# Dropping classical statistics from the one-particle potential: Zn and S in sphalerite

## The result and its premises

I treat an atom of mass $m$ as an independent particle in a fixed, temperature-independent potential, in equilibrium at temperature $T$. Its displacement along the cube axes is $\mathbf u=(x,y,z)$, with $r=|\mathbf u|$ and probability density $P(\mathbf u)$. I model sphalerite as two face-centred cubic sublattices, Zn at $(0,0,0)$ and S at $(\tfrac14,\tfrac14,\tfrac14)$. Both sites have symmetry $\bar43m$, which leaves $r^2$ and $xyz$ invariant. On each I take

$$V=\tfrac12\alpha r^2+V_1,\qquad V_1=\beta\,xyz+\gamma r^4, \tag{1}$$

with $\alpha>0$ and $\gamma>0$, so that the particle is confined. At scattering vector $\mathbf Q$ the atom's scattering amplitude is multiplied by the temperature factor $\mathcal T=\langle e^{i\mathbf Q\cdot\mathbf u}\rangle$, whose cumulant expansion at this symmetry is

$$\ln\mathcal T=-\tfrac12Q^2\langle x^2\rangle-iQ_xQ_yQ_z\langle xyz\rangle+O(Q^4). \tag{2}$$

Classical statistics gives $P\propto e^{-V/kT}$, with $k$ the Boltzmann constant, and therefore

$$V(\mathbf u)-V(0)=-kT\ln\frac{P(\mathbf u)}{P(0)}. \tag{3}$$

I abbreviate $\tau=1/kT$, $s=kT/\alpha$ and $g=\gamma kT/\alpha^2$, and write $\mathrm{cov}(f,h)=\langle fh\rangle-\langle f\rangle\langle h\rangle$. The subscript cl marks a classical average in the full potential, and 0 a harmonic average. To first order in $V_1$,

$$\langle f\rangle_{\rm cl}=\langle f\rangle_0-\tau\,\mathrm{cov}_0(f,V_1).$$

The Gaussian moments are $\langle r^2\rangle_0=3s$, $\langle r^4\rangle_0=15s^2$, $\langle r^6\rangle_0=105s^3$ and $\langle x^2y^2z^2\rangle_0=s^3$. Hence $\mathrm{cov}_0(x^2,r^4)=20s^3$, and

$$\langle x^2\rangle_{\rm cl}=s\,(1-20g),\qquad \langle xyz\rangle_{\rm cl}=-\frac{\beta(kT)^2}{\alpha^3}. \tag{4}$$

The assumption I drop is classical statistics. I keep the independent particle and the potential (1).

## Where the assumption enters

The quantum density is proportional to the diagonal element of $e^{-\tau H}$, with $H=-\hbar^2\nabla^2/2m+V$. I let this operator act on a plane wave of momentum $\mathbf p$ and define a function $w(\mathbf u,\mathbf p,\tau)$ by

$$e^{-\tau H}e^{i\mathbf p\cdot\mathbf u/\hbar}=e^{i\mathbf p\cdot\mathbf u/\hbar}\,e^{-\tau(p^2/2m+V)}\,w.$$

Completeness of the plane waves then gives

$$P(\mathbf u)\propto e^{-\tau V(\mathbf u)}\int d^3p\;e^{-\tau p^2/2m}\,w(\mathbf u,\mathbf p,\tau). \tag{5}$$

If kinetic and potential energy commuted, $w$ would equal 1. The momentum integral would be a constant, it would cancel in $P(\mathbf u)/P(0)$, and the mass would cancel with it. Setting $w=1$ is thus the step at which the assumption enters (3), and the moments (4) inherit it through their weight $e^{-\tau V}$.

## The first correction to the density

Differentiating the definition of $w$ with respect to $\tau$ gives

$$\frac{\partial w}{\partial\tau}=e^{\tau V}\left(\frac{i\hbar}{m}\,\mathbf p\cdot\nabla+\frac{\hbar^2}{2m}\nabla^2\right)e^{-\tau V}w,$$

with $w=1$ at $\tau=0$. I insert the Wigner–Kirkwood expansion $w=1+\hbar w_1+\hbar^2w_2+\dots$, taken at fixed $\mathbf u$ and $\mathbf p$, and integrate order by order:

$$w_1=-\frac{i\tau^2}{2m}\,\mathbf p\cdot\nabla V,$$

$$w_2=\frac{\tau^3}{6m^2}(\mathbf p\cdot\nabla)^2V-\frac{\tau^4}{8m^2}(\mathbf p\cdot\nabla V)^2+\frac{\tau^3}{6m}(\nabla V)^2-\frac{\tau^2}{4m}\nabla^2V.$$

In (5) the term $w_1$ is odd in $\mathbf p$ and drops out. In $w_2$ the Gaussian weight replaces $p_ip_j$ by $m\delta_{ij}/\tau$, which leaves

$$\overline{w_2}=\frac{\tau^3}{24m}(\nabla V)^2-\frac{\tau^2}{12m}\nabla^2V.$$

Through order $\hbar^2$ the density is therefore $P\propto e^{-\tau W}$, with

$$W=V+\ell^2\left[\nabla^2V-\frac{(\nabla V)^2}{2kT}\right],\qquad \ell^2=\frac{\hbar^2}{12mkT}. \tag{6}$$

The right side of (3) returns $W(\mathbf u)-W(0)$, which depends on mass and temperature although $V$ does not. To measure the difference I define

$$\omega=\sqrt{\frac{\alpha}{m}},\qquad t=\frac{\hbar\omega}{2kT},\qquad \varepsilon=\frac{\ell^2}{s}=\frac{t^2}{3},$$

and I take $\varepsilon\ll1$ as the premise of the expansion.

For the potential (1), $\nabla^2V=3\alpha+20\gamma r^2$, because $xyz$ has zero Laplacian. To first order in $\beta$ and $\gamma$,

$$(\nabla V)^2=\alpha^2r^2+6\alpha\beta\,xyz+8\alpha\gamma r^4.$$

Apart from a constant, $W$ then has the same form as $V$, with coefficients

$$\alpha_W=\alpha\,[1-\varepsilon(1-40g)],\qquad \beta_W=\beta\,(1-3\varepsilon),\qquad \gamma_W=\gamma\,(1-4\varepsilon). \tag{7}$$

At this order a density at one temperature cannot reveal the failure of the assumption by its shape: the classical form fits it, with shifted coefficients. The relative shift of the cubic coefficient is three times the leading relative shift of the harmonic one, and that of the quartic coefficient four times.

## The first correction to the moments

Since $\nabla^2e^{-\tau V}=[\tau^2(\nabla V)^2-\tau\nabla^2V]\,e^{-\tau V}$, I can rewrite the density through order $\hbar^2$ as

$$P\propto e^{-\tau V}+\tfrac12\ell^2\left[\nabla^2e^{-\tau V}-\tau(\nabla^2V)\,e^{-\tau V}\right].$$

I multiply by a polynomial $f(\mathbf u)$, integrate the first term in the bracket twice by parts, and normalise. Confinement removes the surface terms, and the constant $3\alpha$ in $\nabla^2V$ has no covariance with $f$. This gives

$$\langle f\rangle=\langle f\rangle_{\rm cl}+\tfrac12\ell^2\langle\nabla^2f\rangle_{\rm cl}-10\gamma\tau\ell^2\,\mathrm{cov}_{\rm cl}(f,r^2). \tag{8}$$

No expansion in $\beta$ or $\gamma$ has gone into (8).

For $f=x^2$ the Laplacian is 2, and the covariance is $2s^2$ at lowest order. To first order in the anharmonic coefficients,

$$\langle x^2\rangle=(s+\ell^2)(1-20g)=s\,(1+\varepsilon)(1-20g). \tag{9}$$

The leading addition to the mean-square displacement is $\ell^2$, which contains no parameter of the potential.

For $f=xyz$ the Laplacian vanishes. The covariance is itself of order $\beta$, so the last term of (8) is of order $\beta\gamma$. At first order in the anharmonic coefficients, $\langle xyz\rangle$ has no $\hbar^2$ correction. Equation (7) gives the same answer, since the factor $1-3\varepsilon$ cancels between $\beta_W$ and $\alpha_W^3$ in (4).

To find the size of the mixed term I use $\langle x^2y^2z^2r^2\rangle_0=9s^4$. Then

$$\mathrm{cov}_{\rm cl}(xyz,r^2)=-\tau\beta\,(9-3)s^4=6s\,\langle xyz\rangle_{\rm cl}$$

at lowest order, and (8) changes $\langle xyz\rangle$ by the fraction $-60g\varepsilon$. This is of second order in the small quantities $g$ and $\varepsilon$, so I need the term in $\varepsilon^2$ beside it.

## Carrying the moments to all orders in ħ

I return to first order in $V_1$ and make no expansion in $\hbar$. With $H_0$ the harmonic Hamiltonian, and $A(\sigma)=e^{\sigma\tau H_0}Ae^{-\sigma\tau H_0}$ for any operator $A$, the Dyson expansion of $e^{-\tau H}$ gives

$$\langle f\rangle=\langle f\rangle_0-\tau\int_0^1\left[\langle V_1(\sigma)f\rangle_0-\langle V_1\rangle_0\langle f\rangle_0\right]d\sigma,$$

where the harmonic averages are now quantum ones. The three Cartesian oscillators are independent. Writing $x$ in ladder operators, with mean occupation $n=1/(e^{2t}-1)$, I find

$$D(\sigma)=\langle x(\sigma)x\rangle_0=\frac{\hbar}{2m\omega}\left[(n+1)e^{-2t\sigma}+n\,e^{2t\sigma}\right]=s\,t\,\frac{\cosh[t(1-2\sigma)]}{\sinh t}.$$

Wick's theorem applies to these harmonic averages. For $f=xyz$ each coordinate pairs with its partner in the cubic term, so the integrand is $\beta D(\sigma)^3$. For $f=x^2$ both factors pair into $r^4$, and the integrand is

$$\gamma D(\sigma)^2\,\langle\partial_x^2r^4\rangle_0=\gamma D(\sigma)^2\,\langle4r^2+8x^2\rangle_0=20\gamma D(0)D(\sigma)^2.$$

Integrating the square and the cube of the hyperbolic cosine gives

$$\langle x^2\rangle=sF_1\,(1-20gF_2),\qquad \langle xyz\rangle=-\frac{\beta(kT)^2}{\alpha^3}\,F_3, \tag{10}$$

where

$$F_1=t\coth t=1+\frac{t^2}{3}+O(t^4),$$

$$F_2=\frac12\left(t\coth t+\frac{t^2}{\sinh^2t}\right)=1+\frac{t^4}{45}+O(t^6),$$

$$F_3=\frac{t^2}{\sinh^2t}+\frac{t^2}{3}=1+\frac{t^4}{15}+O(t^6).$$

These expansions reproduce (9) and the absence of an $\hbar^2$ term in the third moment. As $T\to0$, the third moment in (10) tends to $-\beta\hbar^2/(12m\alpha^2)$, whereas the classical one tends to zero.

Since $t^4/15=3\varepsilon^2/5$, the third moment at first order in $\beta$, through second order in $g$ and $\varepsilon$ together, obeys

$$\frac{\langle xyz\rangle}{\langle xyz\rangle_{\rm cl}}=1-60g\varepsilon+\tfrac35\varepsilon^2. \tag{11}$$

The denominator here is the classical average with the quartic term included.

Equation (10) also lets me test the truncation in (7). If I omit the quartic term and solve the classical formulas (4) for the coefficients that reproduce the quantum moments, I get

$$\alpha_{\rm fit}=\frac{\alpha}{F_1},\qquad \beta_{\rm fit}=\beta\,\frac{F_3}{F_1^3}. \tag{12}$$

To first order in $\varepsilon$ these are $\alpha(1-\varepsilon)$ and $\beta(1-3\varepsilon)$, in agreement with (7) at $g=0$.

## Size for Zn and S

The masses are 65.38 amu for Zn and 32.06 amu for S. The potential coefficients are assumed parameters of a model sphalerite, and every number that depends on them belongs to that model. I assume $\alpha$ = 2.5 eV/Å² and $\beta$ = 2 eV/Å³ for Zn, $\alpha$ = 3 eV/Å² and $\beta$ = −2 eV/Å³ for S, and $\gamma$ = 0.2 eV/Å⁴ on both sites. At 300 K I obtain:

| Quantity | Zn | S |
|---|---|---|
| $\hbar\omega$ (meV) | 12.6 | 19.8 |
| $s$ (Å²) | 0.0103 | 0.00862 |
| $\ell^2$ (Å²) | 2.06 × 10⁻⁴ | 4.20 × 10⁻⁴ |
| Quantum increase of $\langle x^2\rangle$, $\varepsilon$ (%) | 1.99 | 4.88 |
| Quartic decrease of $\langle x^2\rangle$, $20g$ (%) | 1.65 | 1.15 |
| $\alpha_W/\alpha-1$ (%) | −1.93 | −4.77 |
| $\beta_W/\beta-1$ (%) | −5.98 | −14.6 |
| $\gamma_W/\gamma-1$ (%) | −7.97 | −19.5 |
| $\langle xyz\rangle_{\rm cl}$ from (4) (Å³) | −8.55 × 10⁻⁵ | 4.95 × 10⁻⁵ |
| $-60g\varepsilon$ in (11) (%) | −0.0989 | −0.168 |
| $3\varepsilon^2/5$ in (11) (%) | 0.0238 | 0.143 |

Sulfur has the larger $\varepsilon$, since $\varepsilon\propto\alpha/m$ and it is both the lighter atom and, in the model, the more stiffly bound. On each site the two corrections to $\langle xyz\rangle$ have opposite signs, and each is less than a tenth of $\varepsilon$ in magnitude. The shift of the inferred $\beta$ thus comes mainly from the second moment, which enters it cubed.

In (2), adding $\ell^2$ to $\langle x^2\rangle$ raises $B=8\pi^2\langle x^2\rangle$ by 0.0163 Å² for Zn and 0.0332 Å² for S. With Bragg angle $\theta$ and wavelength $\lambda$, $Q=4\pi\sin\theta/\lambda$. At $\sin\theta/\lambda$ = 1 Å⁻¹ the factor $e^{-Q^2\ell^2/2}$ lowers the atomic amplitudes by 1.61 % and 3.26 %, respectively.

Next I set the leading corrections beside the closed forms, with the quartic term omitted:

| Quantity | Zn, 300 K | S, 300 K | Zn, 100 K | S, 100 K |
|---|---|---|---|---|
| $t$ | 0.245 | 0.383 | 0.734 | 1.15 |
| $1+\varepsilon$ | 1.0199 | 1.0488 | 1.179 | 1.439 |
| $F_1$ | 1.0199 | 1.0483 | 1.173 | 1.405 |
| $1+3\varepsilon^2/5$ | 1.00024 | 1.00143 | 1.019 | 1.116 |
| $F_3$ | 1.00024 | 1.00139 | 1.018 | 1.095 |
| $1-3\varepsilon$ | 0.940 | 0.854 | 0.462 | -0.317 |
| $\beta_{\rm fit}/\beta$ | 0.943 | 0.869 | 0.630 | 0.395 |

At 300 K, $\varepsilon$ exceeds $F_1-1$ by less than a fiftieth of itself on both sites. At 100 K the factor $1-3\varepsilon$ is negative for S while $\beta_{\rm fit}/\beta$ is positive, so there I need (12) in place of (7). On both sites $|\beta_{\rm fit}|$ is smaller at the lower temperature, although the model's $\beta$ is constant.

The plot below follows $\beta_{\rm fit}/\beta$ from (12) and its leading form $1-3\varepsilon$ from (7) against temperature, with the quartic term omitted and $\alpha$ held at 2.5 eV/Å² for Zn and 3 eV/Å² for S. On each site the two curves merge and approach the classical value 1 as $T$ rises. On cooling, the leading form increasingly overstates the reduction, and for S it crosses zero at $t=1$, or 115 K, while $\beta_{\rm fit}/\beta$ stays positive.

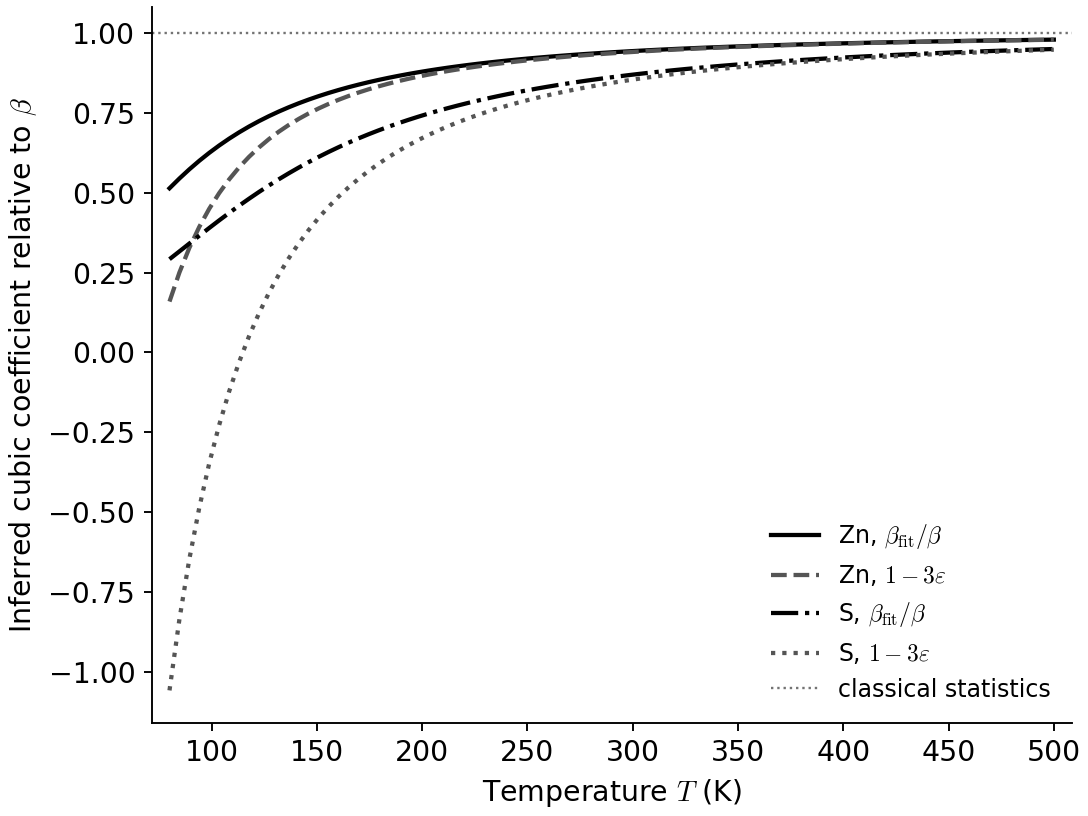

## Competition with the quartic term

In (9) the quantum term $\varepsilon\propto T^{-2}$ and the quartic term $20g\propto T$ enter with opposite signs. They are equal at the temperature $T_\times$ given by

$$(kT_\times)^3=\frac{\hbar^2\alpha^3}{240\,m\gamma}.$$

In the model this is 319 K for Zn and 486 K for S. At 300 K the classical formula for $\langle x^2\rangle$ therefore omits, on both sites, a term larger than the anharmonic one it keeps.

In the temperature dependence the two terms add. Keeping terms linear in $g$ or $\varepsilon$ and dropping their product, I find from (9)

$$\frac{d\ln(\langle x^2\rangle/T)}{d\ln T}=-20g-2\varepsilon.$$

If I read this slope classically, as $-20\gamma_{\rm slope}kT/\alpha^2$, I obtain

$$\gamma_{\rm slope}=\gamma+\frac{\hbar^2\alpha^3}{120\,m\,(kT)^3}.$$

At 300 K the added term is 0.482 eV/Å⁴ for Zn and 1.70 eV/Å⁴ for S, each more than twice the assumed $\gamma$. It is independent of $\gamma$, so a harmonic atom analysed in this way acquires a positive quartic coefficient. The shape of the same atom's density gives $\gamma_W=0$ by (7).